# Stopping the paramagnetic free energy at second order

A magnetic layer above its ordering temperature has disordered spins, but if the exchange favours parallel neighbours, these still tend to align. This short-range order lowers the free energy. A second-order formula for it assumes that the exchange energy is small enough, compared with $kT$, for a series to be cut after its second-order term. Here that assumption is dropped and the next term is derived.

## Model and conventions

Each site carries a spin $S$ of fixed length, measured in units of $\hbar$. Nearest neighbours interact through

$$H=-J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j ,$$

where each pair counts once and $J>0$ favours parallel spins. Each site has $z$ neighbours, and $X=S(S+1)$. The energy per site with uncorrelated spin directions, $E_{\rm DLM}$, is added to $H$. Both $E_{\rm DLM}$ and $J$ are independent of temperature, and there is no applied field.

## Where the assumption enters

Let $\langle\dots\rangle$ be the average over all spin states with equal weight. Since $\langle H\rangle=0$, expanding $-kT\ln{\rm Tr}\,e^{-H/kT}$ for $N$ sites gives

$$F=E_{\rm DLM}-kT\ln(2S+1)-\frac{\langle H^2\rangle}{2NkT}+\frac{\langle H^3\rangle}{6N(kT)^2}+\dots$$

The assumption enters when the $\langle H^3\rangle$ term and all later ones are discarded.

For the second-order term, rotational symmetry gives $\langle S^aS^b\rangle=\delta_{ab}X/3$ on one site. Hence $\langle(\mathbf S_i\cdot\mathbf S_j)^2\rangle=3(X/3)^2=X^2/3$. Products of two different bonds average to zero, because some spin then appears once. With $Nz/2$ bonds,

$$F_2=-\frac{zJ^2X^2}{12kT}.$$

## The first correction

Two kinds of product survive in $\langle H^3\rangle$.

**One bond taken three times.** A quarter turn about the $z$ axis gives $\langle S^xS^yS^z\rangle=-\langle S^yS^xS^z\rangle$. The commutator $[S^x,S^y]=iS^z$ makes the difference of these two averages $iX/3$, so $\langle S^xS^yS^z\rangle=iX/6$. The six orderings of $x,y,z$ contribute equally to the bond average, and half turns remove products with a repeated component:

$$\langle(\mathbf S_i\cdot\mathbf S_j)^3\rangle=6\left(\frac{iX}{6}\right)^2=-\frac{X^2}{6}.$$

**Three bonds forming a triangle.** Each spin appears twice, so

$$\langle(\mathbf S_1\cdot\mathbf S_2)(\mathbf S_2\cdot\mathbf S_3)(\mathbf S_3\cdot\mathbf S_1)\rangle=3\left(\frac X3\right)^3=\frac{X^3}{9}.$$

The three bonds can be ordered in 6 ways. If the two ends of a bond share $p$ common neighbours, there are $zp/6$ triangles per site. Therefore

$$\frac{\langle H^3\rangle}{N}=-J^3\left(\frac{zpX^3}{9}-\frac{zX^2}{12}\right),$$

and the first correction is

$$F_3=-\frac{zJ^3X^2(4pX-3)}{216(kT)^2}.$$

Relative to the term already kept,

$$r=\frac{F_3}{F_2}=\frac{J(4pX-3)}{18kT}.$$

The entropy per site follows from $-\partial F/\partial T$:

$$s=k\ln(2S+1)-\frac{zJ^2X^2}{12kT^2}-\frac{zJ^3X^2(4pX-3)}{108k^2T^3}-\dots$$

The third-order share of the entropy reduction, relative to the second-order share, is $2r$. As $T\to\infty$ within this model, the entropy approaches $k\ln(2S+1)$. With $g=2$ and a moment of $m=2S$ Bohr magnetons, this limit is $k\ln(m+1)$.

## Size in a model memory layer

Consider a model magnetic layer in a memory stack, treated as a bulk face-centred cubic lattice. It has $z=12$ and $p=4$. The assumed spin is $S=7/2$, so $m=7$. The exchange is set by an assumed mean-field Curie temperature $\theta$ of 293 K through

$$k\theta=\frac{zJX}{3},\qquad r=\frac{4pX-3}{6zX}\,\frac{\theta}{T}.$$

This gives $J$ = 0.401 meV. The correction at three temperatures is:

| $T$ (K) | $F_2$ (meV per site) | $F_3$ (meV per site) | $r$ (%) | $2r$ (%) |
|---|---|---|---|---|
| 350 | −1.32 | −0.243 | 18.4 | 36.8 |
| 500 | −0.925 | −0.119 | 12.9 | 25.7 |
| 900 | −0.514 | −0.0367 | 7.15 | 14.3 |

At 350 K, the leading entropy is 2.08 $k$ per site. The second-order term removes 0.0438 $k$, and the third-order term removes another 0.0161 $k$.

A tolerance can be turned into a temperature limit. For $F_3$ to stay below one tenth of $F_2$, the temperature must exceed 643 K. Applying the same limit to the entropy terms doubles this temperature to 1290 K, because their ratio is $2r$. These limits compare the third-order term with the second-order term; they do not bound the sum of all later terms.

The plot below shows both ratios against temperature for the model layer, with $S=7/2$, $z=12$, $p=4$ and $\theta$ = 293 K held fixed. Both fall as $1/T$, but the entropy ratio is twice as large throughout and reaches one tenth only at 1290 K, compared with 643 K for the free energy.

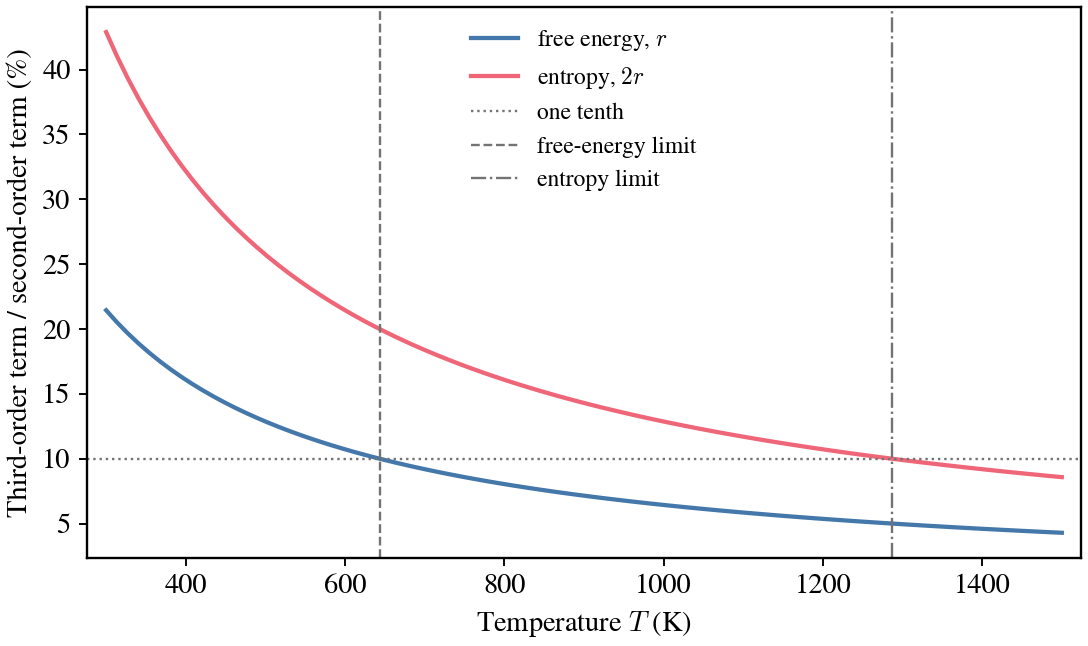

